\section*{Problem}

$N$ oxides, each of area $A_s$, are held at a raised voltage for a time $t_s$, and none breaks down. The acceleration factor $K$ and the Weibull slope $b$ are known. Find an upper bound, at confidence $C$, on the fraction $F$ of oxides of area $A_u$ that break down within a time $t_u$ at the use voltage. Evaluate it for a test on packaged logic chips.

\section*{Premises and conventions}

The quantities $N$, $A_s$, $A_u$, $t_s$, $t_u$, $K$ and $b$ are positive, known and fixed before the test, and $0<C<1$. The symbol $\ln$ denotes the natural logarithm.

\begin{enumerate}
\item An oxide fails at the first breakdown anywhere in its area. Disjoint parts of it break down independently, and parts of equal area under the same conditions have the same survival probability, which lies above 0 at every finite time.
\item At the use voltage, an oxide of a reference area $A_0$ has a Weibull distributed lifetime with slope $b$ and scale $\eta$. The scale $\eta>0$ is the unknown of the problem.
\item The raised voltage speeds up time by the factor $K$: an oxide stressed for a time $t$ has the same survival probability as an oxide of equal area used for a time $Kt$.
\item The $N$ stressed oxides fail independently of one another and come from the same population as the oxides in use. Each is stressed for the full time $t_s$, and every breakdown is detected.
\item The failure fraction $F$ is the probability that an oxide of area $A_u$ has failed by the time $t_u$ in use.
\item A bound has confidence $C$ if, for every value of $\eta$, the probability that the test leads to a false statement is at most $1-C$. This probability refers to the outcome of the test at fixed $\eta$.
\end{enumerate}

\section*{Solution}

\subsection*{Step 1: Survival as a function of area}

Fix a time $t$ at the use voltage and let $S(A)$ be the survival probability of an area $A$. An oxide made of two disjoint parts $A$ and $B$ survives if both parts survive. By premise 1,
\begin{equation}
S(A+B)=S(A)\,S(B).
\end{equation}
Set $G(A)=-\ln S(A)$. Then $G\ge 0$, because $S\le 1$, and
\begin{equation}
G(A+B)=G(A)+G(B).
\label{eq:additive}
\end{equation}
Repeated use of \eqref{eq:additive} gives $G(nA)=nG(A)$ for every positive integer $n$. Replacing $A$ by $A/n$ gives $G(A/n)=G(A)/n$. Together these yield $G(rA_0)=rG(A_0)$ for every positive rational $r$.

Since $G\ge 0$, equation \eqref{eq:additive} also shows that $G$ does not decrease with area. For a real ratio $r$ and rationals $r_1<r<r_2$ it follows that
\begin{equation}
r_1G(A_0)\le G(rA_0)\le r_2G(A_0).
\end{equation}
Letting $r_1$ and $r_2$ tend to $r$ gives $G(rA_0)=rG(A_0)$ for every real $r>0$.

By premise 2, $G(A_0)=(t/\eta)^b$. With $r=A/A_0$ the survival probability in use is therefore
\begin{equation}
S_{\mathrm{use}}(A,t)=\exp\!\left[-\frac{A}{A_0}\left(\frac{t}{\eta}\right)^{b}\right].
\label{eq:use}
\end{equation}

\subsection*{Step 2: Survival under stress}

Premise 3 states that $S_{\mathrm{stress}}(A,t)=S_{\mathrm{use}}(A,Kt)$. Inserting $Kt$ for $t$ in \eqref{eq:use} gives
\begin{equation}
S_{\mathrm{stress}}(A,t)=\exp\!\left[-\frac{A}{A_0}\left(\frac{Kt}{\eta}\right)^{b}\right].
\label{eq:stress}
\end{equation}
The slope is $b$ in both cases, and the scale under stress is $\eta/K$.

\subsection*{Step 3: Probability of a test without failures}

By premise 4, the probability $P_0$ that all $N$ oxides survive is the product of $N$ equal factors $S_{\mathrm{stress}}(A_s,t_s)$:
\begin{equation}
P_0=e^{-X},\qquad
X=\frac{N A_s}{A_0}\left(\frac{K t_s}{\eta}\right)^{b}.
\label{eq:P0}
\end{equation}
As $\eta$ runs from 0 to infinity, $X$ falls continuously from infinity to 0, so $P_0$ takes every value between 0 and 1.

\subsection*{Step 4: Elimination of the unknown scale}

By premise 5 and \eqref{eq:use},
\begin{equation}
F=1-e^{-Y},\qquad
Y=\frac{A_u}{A_0}\left(\frac{t_u}{\eta}\right)^{b}.
\label{eq:F}
\end{equation}
In the ratio of $Y$ to $X$ both $A_0$ and $\eta$ cancel:
\begin{equation}
q\equiv\frac{Y}{X}=\frac{A_u}{N A_s}\left(\frac{t_u}{K t_s}\right)^{b}.
\label{eq:q}
\end{equation}
Hence $Y=qX$ with a known number $q>0$, and $e^{-Y}=(e^{-X})^{q}$. This links the failure fraction in use to the probability of the observed outcome:
\begin{equation}
F=1-P_0^{\,q},\qquad\text{or}\qquad P_0=(1-F)^{1/q}.
\label{eq:link}
\end{equation}
The larger $F$ is, the smaller is the probability of a test without failures.

\subsection*{Step 5: The confidence bound}

Define
\begin{equation}
F_C=1-(1-C)^{q}
\label{eq:bound}
\end{equation}
and adopt the following rule. If no oxide fails in the test, state that $F\le F_C$. If at least one fails, state that $F\le 1$, which is true for any probability. Two cases cover all values of $\eta$.

\textit{Case $F\le F_C$.} Both possible statements are true, so the probability of a false one is 0.

\textit{Case $F>F_C$.} The statement is false if the test ends without failures. By \eqref{eq:link} this has the probability
\begin{equation}
P_0=(1-F)^{1/q}<(1-F_C)^{1/q}=1-C.
\end{equation}

In both cases the probability of a false statement is at most $1-C$, as premise 6 requires. After a test without failures the result is therefore
\begin{equation}
\boxed{\,F\le 1-(1-C)^{q},\qquad
q=\frac{A_u}{N A_s}\left(\frac{t_u}{K t_s}\right)^{b}\,}
\label{eq:result}
\end{equation}
at confidence $C$.

\subsection*{Step 6: No smaller limit has the same confidence}

Suppose the rule stated $F\le f$ after a test without failures, with a fixed $f$ in the range $0\le f<F_C$. By Step 3 and \eqref{eq:link}, $F$ takes every value between 0 and 1 as $\eta$ varies. There is thus a scale $\eta$ for which $f<F<F_C$. For this scale the statement is false whenever no oxide fails, and
\begin{equation}
P_0=(1-F)^{1/q}>(1-F_C)^{1/q}=1-C.
\end{equation}
The probability of a false statement exceeds $1-C$, so the limit $f$ lacks confidence $C$. The limit $F_C$ is the smallest one that this rule can state.

\subsection*{Step 7: Check through the scale parameter}

The same limit follows from the smallest scale that the test leaves admissible. Choose $A_0=A_s$, so that $\eta$ is the use scale of one stressed oxide, and write
\begin{equation}
L=-\ln(1-C)>0.
\end{equation}
The condition $P_0\ge 1-C$ means $X\le L$. By \eqref{eq:P0} this is
\begin{equation}
N\left(\frac{Kt_s}{\eta}\right)^{b}\le L
\quad\Longleftrightarrow\quad
\eta\ge\eta_C=Kt_s\left(\frac{N}{L}\right)^{1/b}.
\label{eq:etaC}
\end{equation}
By \eqref{eq:F}, $F$ falls as $\eta$ rises, so its largest admissible value occurs at $\eta_C$:
\begin{equation}
1-\exp\!\left[-\frac{A_u}{A_s}\left(\frac{t_u}{\eta_C}\right)^{b}\right]
=1-\exp\!\left[-\frac{A_u}{A_s}\left(\frac{t_u}{Kt_s}\right)^{b}\frac{L}{N}\right]
=1-e^{-qL}.
\label{eq:worst}
\end{equation}
Since $e^{-L}=1-C$, this equals $F_C$.

A second check takes $A_u=A_s$ and $t_u=Kt_s$. Then $q=1/N$, and \eqref{eq:bound} becomes $(1-F_C)^N=1-C$. This is the condition that $N$ independent units, each failing with probability $F_C$, all survive with probability $1-C$.

\subsection*{Step 8: Consequences for planning a test}

\textit{Linear form.} With $y=qL$ the bound reads $F_C=1-e^{-y}$. Its difference from $y$ is
\begin{equation}
y-F_C=\int_0^{y}\left(1-e^{-x}\right)dx .
\end{equation}
For $x\ge 0$ the integrand lies between 0 and $x$, so
\begin{equation}
qL-\frac{(qL)^2}{2}\le F_C\le qL .
\label{eq:linear}
\end{equation}
The product $qL$ is thus itself an upper bound at confidence $C$, and it exceeds $F_C$ by at most $(qL)^2/2$.

\textit{Number of oxides.} Let a target $F^{*}$ with $0<F^{*}<1$ be set for $F_C$. The condition $F_C\le F^{*}$ means $(1-C)^q\ge 1-F^{*}$. Taking logarithms gives $qL\le-\ln(1-F^{*})$. Inserting \eqref{eq:q} and solving for $N$ gives
\begin{equation}
N\ge N^{*}=\frac{A_u}{A_s}\left(\frac{t_u}{Kt_s}\right)^{b}
\frac{\ln(1-C)}{\ln(1-F^{*})}.
\label{eq:Nreq}
\end{equation}

\textit{Exchange of number and time.} At fixed $K$, $b$, $A_s$, $A_u$ and $t_u$, the test enters $q$ through the product $N t_s^{\,b}$. Doubling the stress time lowers $q$ by the same factor as multiplying the number of oxides by $2^b$.

\textit{Lower limits for $K$ and $b$.} Differentiating the logarithm of \eqref{eq:q} gives
\begin{equation}
\frac{\partial\ln q}{\partial K}=-\frac{b}{K},\qquad
\frac{\partial\ln q}{\partial b}=\ln\frac{t_u}{Kt_s}.
\label{eq:sens}
\end{equation}
The first derivative is negative. The second is negative if $t_u<Kt_s$. Suppose that, in place of $K$ and $b$, positive lower limits $K_L\le K$ and $b_L\le b$ are known, and that $t_u\le K_Lt_s$. Lowering $K$ to $K_L$ at fixed $b$ does not decrease $q$. Lowering $b$ to $b_L$ at $K_L$ does not decrease it either, because the ratio $t_u/(K_Lt_s)$ is at most 1. Since $F_C$ rises with $q$, the bound computed from $K_L$ and $b_L$ is at least $F_C$ and keeps confidence $C$.

\section*{Numerical illustration}

A model test holds 77 packaged logic chips at raised voltage for 1000 h, and no chip fails. The gate oxide of each chip counts as one oxide of assumed area 2 mm$^2$. The product to be qualified has the same oxide with an assumed area of 5 mm$^2$ per chip. The acceleration factor is assumed to be $K=200$ and the Weibull slope $b=1.5$. The use time is 87600 h, and the confidence is $C=0.9$.

The stress corresponds to a use time $Kt_s$ of 200000 h, which is longer than $t_u$. The two ratios in \eqref{eq:q} are
\begin{equation}
\frac{A_u}{N A_s}=0.0325,\qquad
\frac{t_u}{Kt_s}=0.438.
\end{equation}
They give
\begin{equation}
q=0.00941,\qquad L=2.303,\qquad qL=0.02167.
\end{equation}
The bound \eqref{eq:result} is then
\begin{equation}
F\le 1-(1-C)^q=0.02144,
\end{equation}
or 2.14\,\% of the product chips within the use time, at confidence $C=0.9$.

The route of Step 7 confirms this. Equation \eqref{eq:etaC} gives $\eta_C/(Kt_s)=10.38$, and inserting this scale in \eqref{eq:worst} returns the failure fraction 0.02144.

For a target of $F^{*}=0.01$ under the same conditions, \eqref{eq:Nreq} gives $N^{*}=166.03$. The smallest whole number of chips that meets the target is therefore 167, all of which must survive the 1000 h of stress. These values belong to the model with the assumed areas, acceleration factor and slope.

The bound $F_C$ after a test without failures is plotted against the number $N$ of stressed chips for stress times of 500 h, 1000 h and 2000 h, with $A_s$, $A_u$, $K$, $b$, $t_u$ and $C$ held at the values above. It falls as $N$ grows, and the curve for 1000 h reaches the target $F^{*}=0.01$ at $N^{*}$. A longer stress time reaches the same target with fewer chips.

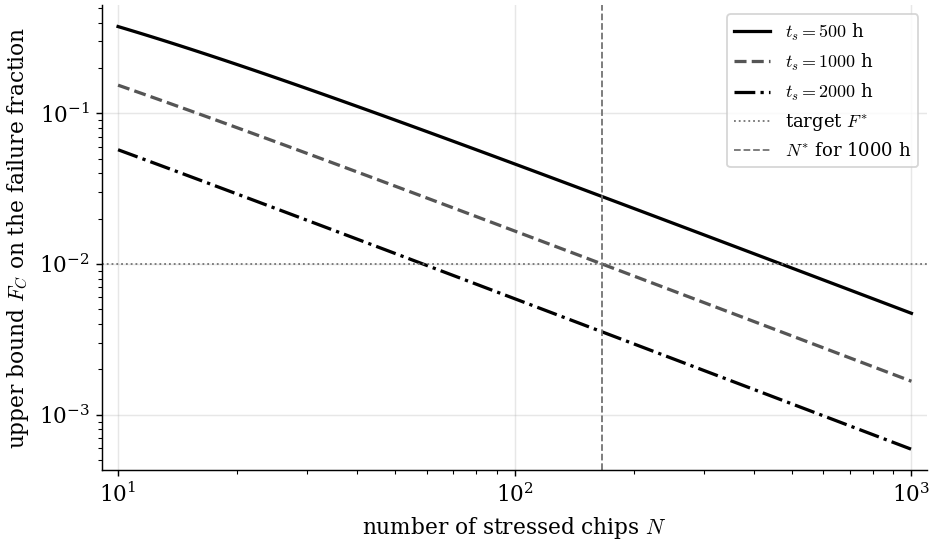

